## Fluctuations at fixed and at fluctuating extensive quantities

A fluctuation depends on what is held fixed. This section derives the leading difference, for large systems, between a covariance at fixed extensive quantities and the same covariance when those quantities fluctuate under their conjugate fields. This is the Lebowitz–Percus–Verlet transformation.

### Two ensembles

Let a system of $N$ units have microstates $s$, and let $X_1(s),\dots,X_r(s)$ be extensive quantities. The observables $A(s)$ and $B(s)$ are functions of the microstate that do not depend on the fields. The description is classical, or quantum with $A$, $B$, all $X_i$ and the Hamiltonian commuting with one another, where the microstates $s$ are their common eigenstates. Sums over $s$ stand for integrals where $s$ is continuous.

In the **field ensemble** the probability of a microstate is

$$p_f(s)=\frac{w(s)\,e^{\sum_i f_iX_i(s)}}{Z(f)},\qquad Z(f)=\sum_s w(s)\,e^{\sum_i f_iX_i(s)} .$$

The weight $w(s)\ge 0$ does not depend on the fields $f_i$. For the energy, $X=E$, $f=-1/(kT)$ and $w=1$. For a magnetisation $M$ at constant temperature, with energy $H_0-hM$, the field is $f=h/(kT)$ and $w=e^{-H_0/(kT)}$.

In the **fixed ensemble** only microstates with $X(s)=X$ are admitted, with probabilities proportional to $w(s)$. Averages in the two ensembles are written $\langle\cdot\rangle_f$ and $\langle\cdot\rangle_X$, and $\delta A$ is the deviation of $A$ from its mean in the ensemble named by the subscript. Define

$$a(X)=\langle A\rangle_X,\qquad b(X)=\langle B\rangle_X,\qquad c(X)=\langle\delta A\,\delta B\rangle_X .$$

Further, let $\bar X_i=\langle X_i\rangle_f$, $Y_i=X_i-\bar X_i$ and $C_{ij}=\langle Y_iY_j\rangle_f$. The fixed ensemble is compared with the field ensemble at $X=\bar X$. Where $\bar X$ lies between allowed discrete values, $a$, $b$ and $c$ denote smooth interpolations.

### Premises on size

Each $X_i$ is measured in a fixed unit, so that $|Y|^2=\sum_iY_i^2$ is a pure number. With $x=X/N$ and $\bar x=\bar X/N$, the following holds as $N\to\infty$, with bounds independent of $N$.

1. **Concentration.** $\langle|Y|^2\rangle_f=O(N)$ and $\langle|Y|^4\rangle_f=O(N^2)$.
2. **Nondegeneracy.** The eigenvalues of $C/N$ stay above a positive constant, so $C^{-1}=O(1/N)$.
3. **Smoothness.** $a(X)=N\alpha(x)$, where $\alpha$ has bounded first derivatives at $\bar x$ and its remainder after the linear term is at most $L|x-\bar x|^2$. The same holds for $b$. Also $c(X)=N\gamma(x)$ with $|\gamma(x)-\gamma(\bar x)|\le L(|x-\bar x|+|x-\bar x|^2)$.

### Step 1: splitting the covariance

On a set of microstates with one value of $X$, the factor $e^{\sum f_iX_i}$ is constant. It cancels from the conditional probabilities, so the field ensemble conditioned on $X$ is the fixed ensemble. If $P(X)$ is the distribution of $X$ in the field ensemble, then

$$\langle AB\rangle_f=\sum_XP(X)\langle AB\rangle_X=\sum_XP(X)\,[c(X)+a(X)b(X)] .$$

Subtracting $\langle A\rangle_f\langle B\rangle_f=\langle a\rangle_f\langle b\rangle_f$ gives an identity for every $N$:

$$\langle\delta A\,\delta B\rangle_f=\langle c(X)\rangle_f+\mathrm{cov}_f\big(a(X),b(X)\big).\tag{1}$$

The first term is the fluctuation within a set of fixed $X$. The second arises because the conditional means move with $X$.

### Step 2: leading order of both terms

By premise 3, $|c(X)-c(\bar X)|\le L(|Y|+|Y|^2/N)$. Since $\langle|Y|\rangle_f\le\langle|Y|^2\rangle_f^{1/2}=O(\sqrt N)$,

$$\langle c(X)\rangle_f=c(\bar X)+O(\sqrt N).\tag{2}$$

For the second term, write $a_i=\partial a/\partial X_i$ and $b_i=\partial b/\partial X_i$ at $\bar X$. These are $O(1)$, because $a=N\alpha(X/N)$. Then

$$a(X)=a(\bar X)+\sum_ia_iY_i+R_a,\qquad |R_a|\le \frac{L|Y|^2}{N},$$

and likewise for $b$. Premise 1 gives $\langle R_a^2\rangle_f=O(1)$ and $\langle R_b^2\rangle_f=O(1)$, while the linear terms have variances $O(N)$. By the Cauchy–Schwarz inequality, the covariance of a linear term with a remainder is $O(\sqrt N)$, and that of the two remainders is $O(1)$. Hence

$$\mathrm{cov}_f(a,b)=\sum_{ij}a_ib_jC_{ij}+O(\sqrt N).\tag{3}$$

### Step 3: derivatives from the field ensemble

The coefficients $a_i$ belong to the fixed ensemble. To express them through field-ensemble averages, differentiate $\langle A\rangle_f$. The fields enter through the exponential and through $Z$, so

$$\frac{\partial\langle A\rangle_f}{\partial f_j}=\langle AX_j\rangle_f-\langle A\rangle_f\langle X_j\rangle_f,\qquad
\frac{\partial\bar X_i}{\partial f_j}=C_{ij}.\tag{4}$$

Averaging first at fixed $X$ turns the covariance of $A$ with $X_j$ into that of $a(X)$ with $X_j$. The expansion of step 2 then gives

$$\frac{\partial\langle A\rangle_f}{\partial f_j}=\sum_ia_iC_{ij}+O(\sqrt N).$$

Since $C$ is invertible, $\langle A\rangle_f$ can be regarded locally as a function of $\bar X$. The chain rule and (4) yield

$$\frac{\partial\langle A\rangle_f}{\partial\bar X_i}=\sum_j\frac{\partial\langle A\rangle_f}{\partial f_j}(C^{-1})_{ji}=a_i+O(N^{-1/2}).\tag{5}$$

The last equality uses $C^{-1}=O(1/N)$. The same holds for $B$.

### The transformation

Insert (2), (3) and (5) into (1). Replacing $a_i$ by the derivative in (5) changes the sum by at most $O(N^{-1/2})\,O(1)\,O(N)=O(\sqrt N)$. Therefore

$$\boxed{\;\langle\delta A\,\delta B\rangle_{X=\bar X}=\langle\delta A\,\delta B\rangle_f-\sum_{ij}\frac{\partial\langle A\rangle_f}{\partial\bar X_i}\frac{\partial\langle B\rangle_f}{\partial\bar X_j}\langle\delta X_i\,\delta X_j\rangle_f+O(\sqrt N)\;}\tag{6}$$

With (4), the subtracted sum can also be written in terms of responses to the fields:

$$\sum_{ij}\frac{\partial\langle A\rangle_f}{\partial f_i}(C^{-1})_{ij}\frac{\partial\langle B\rangle_f}{\partial f_j}.\tag{7}$$

Three consequences follow.

- **Order of magnitude.** The derivatives in (6) are $O(1)$ and $C_{ij}$ is $O(N)$. Where the sum divided by $N$ has a nonzero limit, the correction is of order $N$, the same order as $c=N\gamma$ with $\gamma(\bar x)\neq0$.
- **Means.** Since $\langle Y_i\rangle_f=0$, the expansion of $a$ gives $\langle A\rangle_f-\langle A\rangle_{\bar X}=\langle R_a\rangle_f=O(1)$. Means per unit therefore agree in the limit, while covariances per unit can differ.
- **Sign.** For $A=B$ the sum is a quadratic form in the positive matrix $C$. Fixing $X$ cannot raise a variance at order $N$.

### Fixed energy

Let $X=E$ at constant volume and $N$, with $f=-1/(kT)$. Then $df=dT/(kT^2)$, so

$$\frac{\partial\langle A\rangle}{\partial f}=kT^2\frac{\partial\langle A\rangle}{\partial T},\qquad C=\langle\delta E^2\rangle=kT^2C_V ,$$

where $C_V$ is the heat capacity of the whole system. Equation (7) becomes

$$\langle\delta A\,\delta B\rangle_{NVE}=\langle\delta A\,\delta B\rangle_{NVT}-\frac{kT^2}{C_V}\frac{\partial\langle A\rangle}{\partial T}\frac{\partial\langle B\rangle}{\partial T}+O(\sqrt N).\tag{8}$$

As a check, take $N$ classical one-dimensional harmonic oscillators and let $A=B$ be their kinetic energy. At fixed temperature its mean is $NkT/2$ and its variance is $N(kT)^2/2$. With $C_V=Nk$, the correction is $N(kT)^2/4$, which leaves $N(kT)^2/4$ at fixed energy.

Directly, the kinetic fraction $y=A/E$ at fixed energy has density proportional to $[y(1-y)]^{N/2-1}$, whose variance is $1/[4(N+1)]$. With $E=NkT$ this gives $N^2(kT)^2/[4(N+1)]$, in agreement at order $N$.

### Fixed magnetisation: an Ising model of iron

Let $N$ spins $\sigma_i=\pm1$ have magnetisation $M=\sum_i\sigma_i$ and energy

$$H_0=-\frac{J}{2N}M^2,\qquad J=kT_c>0 .$$

Every pair of spins is coupled equally. Put $\lambda=T_c/T$ and take zero field with $T>T_c$, so that $0<\lambda<1$. Divide the spins into two groups with magnetisations $M_1$ and $M_2$, containing $\varphi N$ and $(1-\varphi)N$ spins. The observables are $A=M_1$ and $B=M_2$.

**Variance of the magnetisation.** The weight is $w=e^{\lambda M^2/(2N)}$, and a Gaussian integral gives

$$e^{\lambda M^2/(2N)}=\sqrt{\frac{\lambda}{2\pi}}\int_{-\infty}^{\infty}dt\;e^{-\lambda t^2/2+\lambda tM/\sqrt N}.$$

Treat $t$ as an additional random variable. For a given spin configuration it is Gaussian with mean $M/\sqrt N$ and variance $1/\lambda$, hence

$$\frac{\langle M^2\rangle}{N}=\langle t^2\rangle-\frac1\lambda .\tag{9}$$

Summing over the spins instead gives the density of $t$,

$$q(t)\propto\exp\left[-\frac{\lambda t^2}{2}+N\ln\cosh\frac{\lambda t}{\sqrt N}\right].\tag{10}$$

Integrating $\tanh u\le u$ from $0$ shows that $\ln\cosh u\le u^2/2$. The right side of (10) is thus bounded by $e^{-\lambda(1-\lambda)t^2/2}$, and it tends to this function for each $t$ as $N\to\infty$. By dominated convergence, the moments of $t$ tend to those of a Gaussian of variance $1/[\lambda(1-\lambda)]$. Equation (9) then gives

$$\frac{\langle M^2\rangle}{N}\to\frac{1}{\lambda(1-\lambda)}-\frac1\lambda=\frac{1}{1-\lambda}.\tag{11}$$

This limit diverges as $T\to T_c$ from above, which identifies $T_c=J/k$ as the model's critical temperature. Since $\langle t^4\rangle=\langle M^4\rangle/N^2+6\langle M^2\rangle/(N\lambda)+3/\lambda^2$, the fourth moment of $M$ is $O(N^2)$. Premises 1 and 2 are satisfied.

**Covariance with fluctuating $M$.** All pairs of spins are equivalent, and $\sigma_i^2=1$. Thus $\langle M^2\rangle=N+N(N-1)\langle\sigma_i\sigma_j\rangle$ for $i\ne j$. There are $\varphi(1-\varphi)N^2$ pairs with one spin in each group, so at leading order

$$\langle\delta M_1\delta M_2\rangle_f=N\varphi(1-\varphi)\left(\frac1{1-\lambda}-1\right)=N\varphi(1-\varphi)\frac{\lambda}{1-\lambda}.\tag{12}$$

**Transformation to fixed $M=0$.** By equivalence of the spins, $\langle M_1\rangle=\varphi\langle M\rangle$ and $\langle M_2\rangle=(1-\varphi)\langle M\rangle$. Equation (6) gives

$$\langle\delta M_1\delta M_2\rangle_{M=0}=N\varphi(1-\varphi)\left[\frac{\lambda}{1-\lambda}-\frac1{1-\lambda}\right]=-N\varphi(1-\varphi)\tag{13}$$

at leading order. The covariance has changed sign.

**Direct check.** At fixed $M$ the energy is constant, so all configurations with that $M$ are equally probable. For $i\ne j$,

$$\langle\delta\sigma_i\delta\sigma_j\rangle_M=\frac{M^2-N}{N(N-1)}-\frac{M^2}{N^2}=-\frac{1-M^2/N^2}{N-1}.$$

Multiplication by $\varphi(1-\varphi)N^2$ gives a covariance of $-\varphi(1-\varphi)N^2/(N-1)$ at $M=0$, which agrees with (13) at order $N$. It also shows that $\gamma$ is quadratic in $M/N$, while $\alpha$ is linear. Premise 3 is therefore satisfied.

**Numbers.** The model takes the Curie temperature of bcc iron, 1043 K (compiled value, Brännvall 2024), as $T_c$. Each spin is assigned the moment $\mu=$ 2.13 $\mu_B$ (compiled value, Ekholm 2018). Let $T=$ 1100 K, $N=$ 10⁶ and $\varphi=1/2$. Then $\lambda=$ 0.948, and (11) gives $\langle M^2\rangle/N=$ 19.298. Numerical integration of (9) and (10) at this finite $N$ gives 19.291.

The variance of $M_1$ with fluctuating $M$ follows from the same pair average:

$$\langle\delta M_1^2\rangle_f=N\left[\varphi+\varphi^2\frac{\lambda}{1-\lambda}\right].$$

Equation (6) subtracts $\varphi^2N/(1-\lambda)$ from it. For two equal groups the variances of $M_1$ and $M_2$ coincide, so the correlation coefficient is the covariance divided by this variance. The leading-order results are:

| Quantity | $M$ fluctuating, zero field | $M=0$ fixed |
|---|---:|---:|
| $\langle\delta M_1\delta M_2\rangle/N$ | 4.57 | −0.250 |
| $\langle\delta M_1^2\rangle/N$ | 5.07 | 0.250 |
| Correlation coefficient of $M_1$ and $M_2$ | 0.901 | −1 |
| Root-mean-square moment of one half, in $\mu_B$ | 4800 | 1065 |

With fluctuating magnetisation the two halves of the model tend to point the same way. With $M=0$ fixed, every gain in one half is an equal loss in the other, and their correlation coefficient is $-1$.

The covariance per spin, $\langle\delta M_1\delta M_2\rangle/N$, is plotted at leading order against temperature for two equal groups, with $T_c=$ 1043 K held fixed. With fluctuating $M$ it is positive and rises steeply as the temperature falls towards $T_c$, whereas with $M=0$ fixed it stays at −0.250 at every temperature shown.

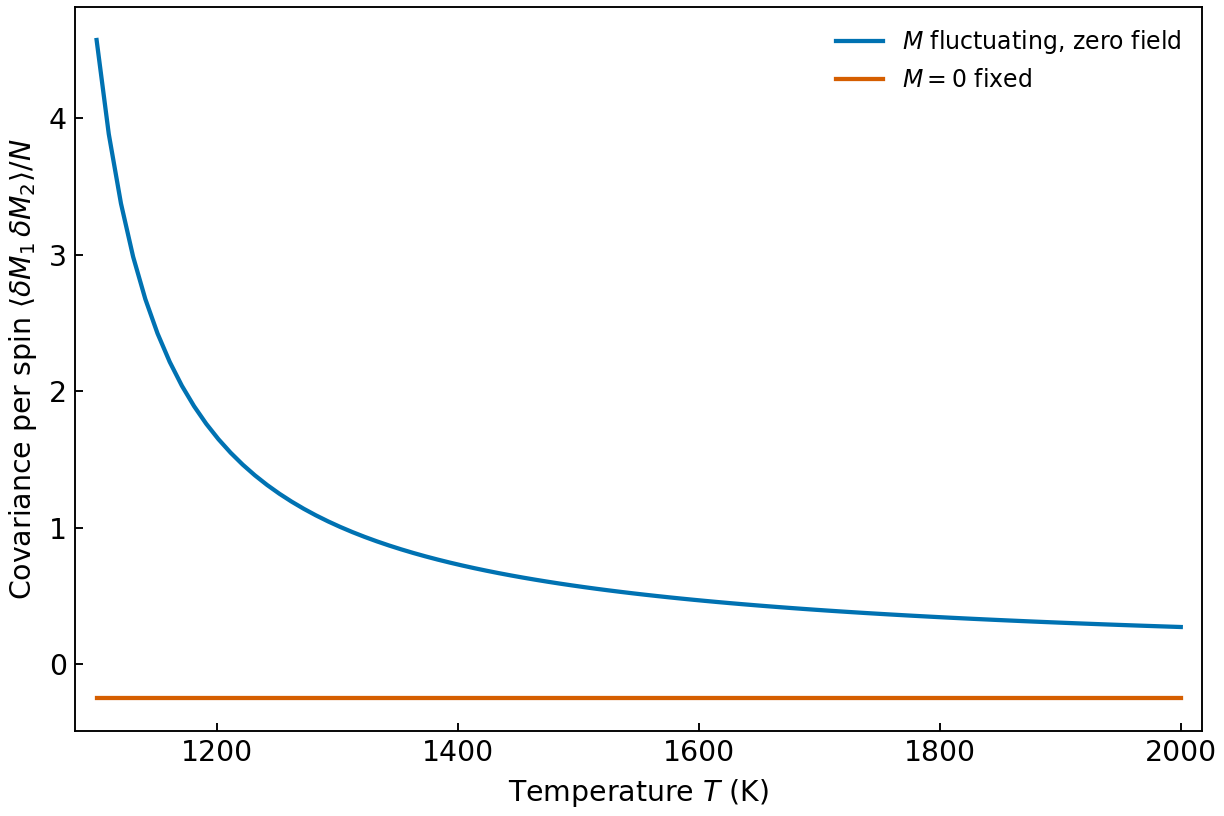

